# The acceptance trick leaves a logarithmic variance divergence

In variational Monte Carlo the estimator of a bond force grows as the inverse square of the distance to a node of the trial function, and its variance is infinite. The acceptance trick replaces its value by the average over the two outcomes of a Metropolis move. We show that this keeps the mean and turns a power-law divergence of the variance into a logarithmic one, and we compute the coefficient of the logarithm.

## Premises and notation

We use Hartree atomic units: lengths are in bohr ($a_0$), energies in hartree ($E_\mathrm h$) and forces in $E_\mathrm h/a_0$. The sign $\simeq$ means that the ratio of the two sides tends to 1 in the stated limit.

1. The configuration $x$ collects the $3N$ coordinates of $N$ electrons in a periodic cell, so configuration space is compact.
2. The Hamiltonian is $H=-\tfrac12\nabla^2+V$. The local potential $V$ includes the nuclear repulsion and is smooth in $x$ and in the bond length $R$.
3. The trial function $\Psi$ is real, normalised and smooth in $x$ and $R$. On its nodal surface $\Sigma$, where $\Psi=0$, the slope $g=|\nabla\Psi|$ is nonzero.
4. The product $b=(\nabla^2\Psi)\,\partial_R\Psi$ is nonzero somewhere on $\Sigma$.
5. The current configuration $x$ has the stationary density $\Psi^2$. A move of all electrons to $x'$ is proposed with a smooth, strictly positive and symmetric density, $T(x'|x)=T(x|x')$.

The Metropolis probability of accepting the move is then

$$A=\min\left(1,\frac{\Psi(x')^2}{\Psi(x)^2}\right).$$

Angle brackets denote the average over pairs $(x,x')$ with density $\Psi(x)^2\,T(x'|x)$, and $P$ denotes the corresponding probability.

## Step 1. The force estimator near a node

Differentiate the energy $E=\int\Psi H\Psi\,\mathrm dx$ and use the hermiticity of $H$:

$$\frac{\mathrm dE}{\mathrm dR}=\int\Psi^2\,\partial_RV\,\mathrm dx+2\int(H\Psi)\,\partial_R\Psi\,\mathrm dx .$$

Normalisation gives $\int\Psi\,\partial_R\Psi\,\mathrm dx=0$, so $H\Psi$ may be replaced by $H\Psi-E\Psi$ in the last integral. The bond force $-\mathrm dE/\mathrm dR$ is therefore the mean $\langle O\rangle$ of

$$O=\frac{B}{\Psi^2},\qquad B=-\Psi^2\,\partial_RV-2\,(H\Psi-E\Psi)\,\partial_R\Psi. \tag{1}$$

The first term of $B$ is the Hellmann–Feynman part and the second is the Pulay part. By premises 1 to 3, $B$ is smooth and has a bound $|B|\le B_{\max}$.

On $\Sigma$ every term with a factor $\Psi$ vanishes and $H\Psi=-\tfrac12\nabla^2\Psi$. The value of $B$ there is the function $b$ of premise 4, whatever the potential. At a small normal distance $d$ from a nodal point with $b\neq0$ we have $|\Psi|\simeq g\,d$, and so

$$O\simeq\frac{b}{g^2d^2}.$$

## Step 2. The plain estimator

We take the value $u=\Psi(x)$ as the coordinate across the node. By compactness and premise 3 there is an $m_0>0$ such that $g>0$ wherever $|u|\le m_0$. In this layer the coarea formula gives

$$\mathrm dx=\frac{\mathrm dS\,\mathrm du}{g},$$

where $\mathrm dS$ is the area element of the surface $\Psi=u$. These surfaces go over smoothly into $\Sigma$. Hence $B$ and $\mathrm dS/g$ differ from their values on $\Sigma$ by terms of order $|u|$.

Exclude the region $|u|<\epsilon$ and count both signs of $u$. As $\epsilon\to0$, the second moment of $O$ is

$$\int_{|\Psi|>\epsilon}\frac{B^2}{\Psi^2}\,\mathrm dx\simeq 2\int_\epsilon^{m_0}\frac{\mathrm du}{u^2}\int_\Sigma\frac{b^2}{g}\,\mathrm dS\simeq\frac{2}{\epsilon}\int_\Sigma\frac{b^2}{g}\,\mathrm dS. \tag{2}$$

For a large threshold $y$, the event $|O|>y$ is the layer $|u|<\sqrt{|b|/y}$ to leading order. The integral of the weight $u^2$ across this layer is $\tfrac23(|b|/y)^{3/2}$, so

$$P(|O|>y)\simeq\frac{D}{y^{3/2}},\qquad D=\frac23\int_\Sigma\frac{|b|^{3/2}}{g}\,\mathrm dS. \tag{3}$$

## Step 3. The acceptance estimator has the same mean

Define

$$\tilde O=A\,O(x')+(1-A)\,O(x). \tag{4}$$

It is recorded for every proposal, whether the move is then accepted or rejected. Its difference from the plain estimator is $\tilde O-O(x)=A\,[O(x')-O(x)]$. Multiplying by the density of the pair gives

$$\langle\tilde O\rangle-\langle O\rangle=\iint T(x'|x)\,\min\!\big(\Psi(x)^2,\Psi(x')^2\big)\,\big[O(x')-O(x)\big]\,\mathrm dx\,\mathrm dx'.$$

The integral converges absolutely, because the minimum times either $|O(x)|$ or $|O(x')|$ is at most $B_{\max}$. Under the exchange $x\leftrightarrow x'$ the first two factors are unchanged, which is detailed balance, while the bracket changes sign. The integral therefore vanishes:

$$\langle\tilde O\rangle=\langle O\rangle. \tag{5}$$

## Step 4. Which moves give large values

Let $u'=\Psi(x')$, $B=B(x)$ and $B'=B(x')$. We describe a pair by the larger amplitude and by the ratio of the two amplitudes:

$$m=\max(|u|,|u'|),\qquad t=\frac{\min(|u|,|u'|)}{m},\qquad 0\le t\le1.$$

**Downhill moves** have $|u'|<|u|$. Then $|u|=m$, $|u'|=tm$ and $A=t^2$. The factor $t^2$ cancels the small denominator of $O(x')$:

$$\tilde O=t^2\frac{B'}{t^2m^2}+(1-t^2)\frac{B}{m^2}=\frac{B'+(1-t^2)B}{m^2}. \tag{6}$$

**Uphill moves** have $|u'|\ge|u|$. Then $|u'|=m$, $|u|=tm$ and $A=1$, so the value at $x$ drops out:

$$\tilde O=\frac{B'}{m^2}. \tag{7}$$

In both cases

$$|\tilde O|\le\frac{2B_{\max}}{m^2}. \tag{8}$$

A large value of $\tilde O$ thus requires the current and the proposed configuration to lie near the node together. They may lie near different points $s$ and $s'$ of $\Sigma$.

We now find the probability of such pairs. Apply the coarea formula to both configurations and define on $\Sigma\times\Sigma$ the measure

$$\mathrm d\mu=\frac{T(s'|s)\,\mathrm dS\,\mathrm dS'}{g(s)\,g(s')}.$$

It is finite, and it is symmetric in $s$ and $s'$ by premise 5. For each of the four sign combinations of $u$ and $u'$, the change of variables gives $|\mathrm du\,\mathrm du'|=m\,\mathrm dm\,\mathrm dt$. The weight $\Psi(x)^2$ is $m^2$ for a downhill move and $t^2m^2$ for an uphill move. Up to corrections of order $m$ in $\mathrm d\mu$ and in $h$, we obtain

$$\mathrm dP=4\,w\,m^3\,\mathrm dm\,\mathrm dt\,\mathrm d\mu,\qquad \tilde O=\frac{h}{m^2}, \tag{9}$$

with the following entries, where $b=b(s)$ and $b'=b(s')$.

| Move | Weight $w$ | Numerator $h$ |
|---|---|---|
| downhill | $1$ | $b'+(1-t^2)\,b$ |
| uphill | $t^2$ | $b'$ |

The factor $m^3$ has one power more than the weight $u^2$ of Step 2. That power is the probability, of order $m$, that the proposal also falls in a nodal layer whose thickness is of order $m$.

## Step 5. The second moment diverges logarithmically

Let $U(\epsilon)$ be the contribution to $\langle\tilde O^2\rangle$ from pairs with $m>\epsilon$. By (8), pairs with $m>m_0$ contribute a finite amount. For $m<m_0$, the factor $m^{-4}$ of $\tilde O^2$ and the factor $m^3$ of (9) combine to $\mathrm dm/m$. The corrections of order $m$ leave a bounded integrand, whose integral converges at $m=0$. Hence

$$U(\epsilon)=K\ln\frac{m_0}{\epsilon}+\text{a term bounded as }\epsilon\to0, \tag{10}$$

$$K=4\int\mathrm d\mu\int_0^1\mathrm dt\,\sum_{\text{moves}}w\,h^2 .$$

The integrals over $t$ for the downhill and the uphill moves are

$$\int_0^1\big[b'+(1-t^2)b\big]^2\,\mathrm dt=b'^2+\tfrac43\,bb'+\tfrac8{15}\,b^2,\qquad \int_0^1t^2\,b'^2\,\mathrm dt=\tfrac13\,b'^2 .$$

Both kinds of move therefore contribute to the logarithm. Their sum is $\tfrac43b'^2+\tfrac43bb'+\tfrac8{15}b^2$. Since $\mathrm d\mu$ is symmetric, we may average this sum with its image under $b\leftrightarrow b'$:

$$K=4\int\Big[\tfrac{14}{15}\,(b^2+b'^2)+\tfrac43\,bb'\Big]\mathrm d\mu=4\int\Big[\tfrac45\,(b+b')^2+\tfrac2{15}\,(b-b')^2\Big]\mathrm d\mu. \tag{11}$$

The last integrand is positive unless $b=b'=0$. By premise 4 and continuity, $b$ is nonzero on a patch of $\Sigma$, and by premise 5, $T$ is positive. It follows that $0<K<\infty$.

**Under premises 1 to 5 the variance of $\tilde O$ is infinite, and it diverges as $\ln(1/\epsilon)$, whereas that of $O$ diverges as $1/\epsilon$.** No proposal density allowed by premise 5 removes the logarithm.

## Step 6. The tail and the error of the mean

By (9), $|\tilde O|>y$ means $m<\sqrt{|h|/y}$. The bound (8) confines this event to $m\sqrt y\le\sqrt{2B_{\max}}$. In the variable $m\sqrt y$ the range of integration is thus bounded, and dominated convergence lets us use the nodal values of $h$ and $\mathrm d\mu$ as $y\to\infty$. The integral of $4m^3$ up to $\sqrt{|h|/y}$ is $h^2/y^2$. The remaining integrals are those that define $K$, without its factor 4:

$$P(|\tilde O|>y)\simeq\frac{K}{4y^2}. \tag{12}$$

This leading term corresponds to a probability density $K/(2y^3)$ for $|\tilde O|$. The leading term of (3) corresponds to the density $\tfrac32D\,y^{-5/2}$ for $|O|$.

For any random variable $X$, integration by parts gives the second moment truncated at $y$:

$$\langle X^2;\,|X|\le y\rangle=\int_0^y2\eta\,P(|X|>\eta)\,\mathrm d\eta-y^2P(|X|>y).$$

Inserting (3) and (12), we find for $y\to\infty$

$$\langle O^2;\,|O|\le y\rangle\simeq3D\sqrt y,\qquad \langle\tilde O^2;\,|\tilde O|\le y\rangle\simeq\tfrac12K\ln y. \tag{13}$$

Now average $\tilde O$ over $M$ statistically independent pairs. The central limit theorem in the form of Lévy, Khinchin and Feller applies to independent, identically distributed variables whose truncated second moment is slowly varying, as the logarithm is. It states that the centred sum divided by $a_M$ tends to a standard normal variable, where $a_M^2\simeq M\langle\tilde O^2;\,|\tilde O|\le a_M\rangle$.

With (13) this condition reads $a_M^2\simeq\tfrac12MK\ln a_M$, and it is solved by $a_M^2=\tfrac14KM\ln M$. The error of the sample mean is therefore asymptotically Gaussian, with width

$$\frac{a_M}{M}=\sqrt{\frac{K\ln M}{4M}}. \tag{14}$$

## Illustration: a model C₂ bond force at four step sizes

We represent one isolated C₂ molecule of a process plasma by a model with twelve electrons, hence 36 coordinates, in a periodic cube of side $L$. The nuclei lie at $z=\pm R/2$. The electrons are labelled, and the trial function is an assumed product without antisymmetrisation. One electron has nodal planes that pass through the nuclei and move with them. With $z$ its coordinate along the bond and $\xi_1,\dots,\xi_{35}$ the other coordinates,

$$\Psi=\chi(z)\,\Phi,\qquad\Phi=\prod_{j=1}^{35}\varphi(\xi_j),$$

$$\chi(z)=C\,(\cos kz-\cos\alpha),\qquad\varphi(\xi)=\frac{e^{\kappa\cos k\xi}}{\sqrt{L\,I_0(2\kappa)}}.$$

Here $k=2\pi/L$, $\alpha=kR/2$ and $C^{-2}=L\,(\tfrac12+\cos^2\alpha)$. The $I_n$ are modified Bessel functions, and $\kappa$ is independent of $R$. The potential may be any smooth one, since it does not enter $b$.

On both nodal planes $b=b_0\Phi^2$ and $g=g_0\Phi$, where

$$b_0=\chi''\,\partial_R\chi=-\tfrac12C^2k^3\sin\alpha\cos\alpha,\qquad g_0=|\chi'|=Ck\sin\alpha .$$

Since $\Phi$ is normalised and there are two planes, (3) gives $D=\tfrac43|b_0|^{3/2}/g_0$.

An all-electron move displaces each coordinate by an independent Gaussian of standard deviation $\sigma$, the step size. Thus $T$ is a product of 36 factors

$$\tau(\xi)=\sum_{l=-\infty}^{\infty}\frac{e^{-(\xi+lL)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}=\frac1L\sum_{n=-\infty}^{\infty}e^{-n^2k^2\sigma^2/2}\,e^{ink\xi}.$$

In (11), the four ordered pairs of planes supply the factor $2[\tau(0)+\tau(R)]$. Each of the other coordinates supplies a factor $J_1$ to the terms in $b^2$ and $b'^2$, and a factor $J_2$ to the term in $bb'$. With $\int_0^Le^{\kappa\cos k\xi}e^{ink\xi}\,\mathrm d\xi=L\,I_n(\kappa)$ and $I_n(-\kappa)=(-1)^nI_n(\kappa)$, these factors are

$$J_1=\iint\tau(\xi'-\xi)\frac{\varphi(\xi')^3}{\varphi(\xi)}\,\mathrm d\xi\,\mathrm d\xi'=\sum_n\frac{(-1)^nI_n(3\kappa)\,I_n(\kappa)}{I_0(2\kappa)}\,e^{-n^2k^2\sigma^2/2},$$

$$J_2=\iint\tau(\xi'-\xi)\,\varphi(\xi')\,\varphi(\xi)\,\mathrm d\xi\,\mathrm d\xi'=\sum_n\frac{I_n(\kappa)^2}{I_0(2\kappa)}\,e^{-n^2k^2\sigma^2/2}.$$

The coefficient of the logarithm is then

$$K=8\,[\tau(0)+\tau(R)]\,\frac{b_0^2}{g_0^2}\left(\tfrac{28}{15}\,J_1^{35}+\tfrac43\,J_2^{35}\right). \tag{15}$$

As $\sigma\to0$, both $J_1$ and $J_2$ tend to 1, so $K$ grows as $1/\sigma$ through $\tau(0)$.

We assume the model parameters $L$ = 10 bohr, $R$ = 2.4 bohr and $\kappa$ = 2. They give $D$ = 0.00463 $(E_\mathrm h/a_0)^{3/2}$, which does not depend on the step size. The last column of the table is the ratio $K/(4D\sqrt y)$ of the leading tail terms (12) and (3) at the threshold $y$ = 10000 $E_\mathrm h/a_0$.

| $\sigma$ (bohr) | $J_1^{35}$ | $J_2^{35}$ | $K$ in $(E_\mathrm h/a_0)^2$ | Tail ratio |
|---|---|---|---|---|
| 0.05 | 1.05 | 0.985 | 0.418 | 0.226 |
| 0.1 | 1.20 | 0.942 | 0.224 | 0.121 |
| 0.2 | 2.06 | 0.789 | 0.157 | 0.0847 |
| 0.4 | 19.4 | 0.397 | 0.588 | 0.318 |

At this threshold the leading tail term of the acceptance estimator lies below that of the plain estimator for all four steps. Among the four, the model's $K$ is smallest at $\sigma$ = 0.2 bohr. Shorter steps raise it because the proposal is more likely to stay near the nodal plane it started from. At the longest step the growth of $J_1^{35}$ outweighs the fall of $\tau(0)$. By (14), going from $\sigma$ = 0.05 bohr to 0.2 bohr divides the asymptotic error of the model's bond force, for a given number of independent pairs, by 1.63.

A shallow minimum near $\sigma$ = 0.2 bohr separates the $1/\sigma$ fall of $K$ at short steps from its steep rise at long ones. The figure shows (15), its two terms and its short-step limit against the step size, for $L$ = 10 bohr, $R$ = 2.4 bohr and $\kappa$ = 2. The rise comes entirely from the term in $J_1^{35}$, while the term in $J_2^{35}$ falls throughout.

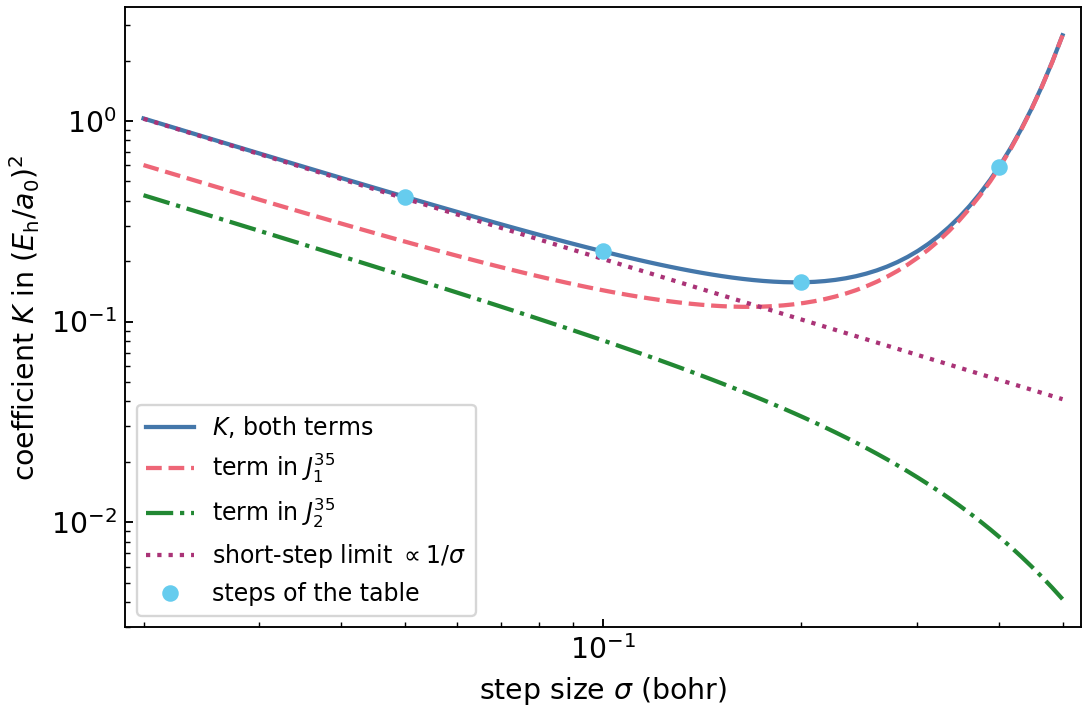

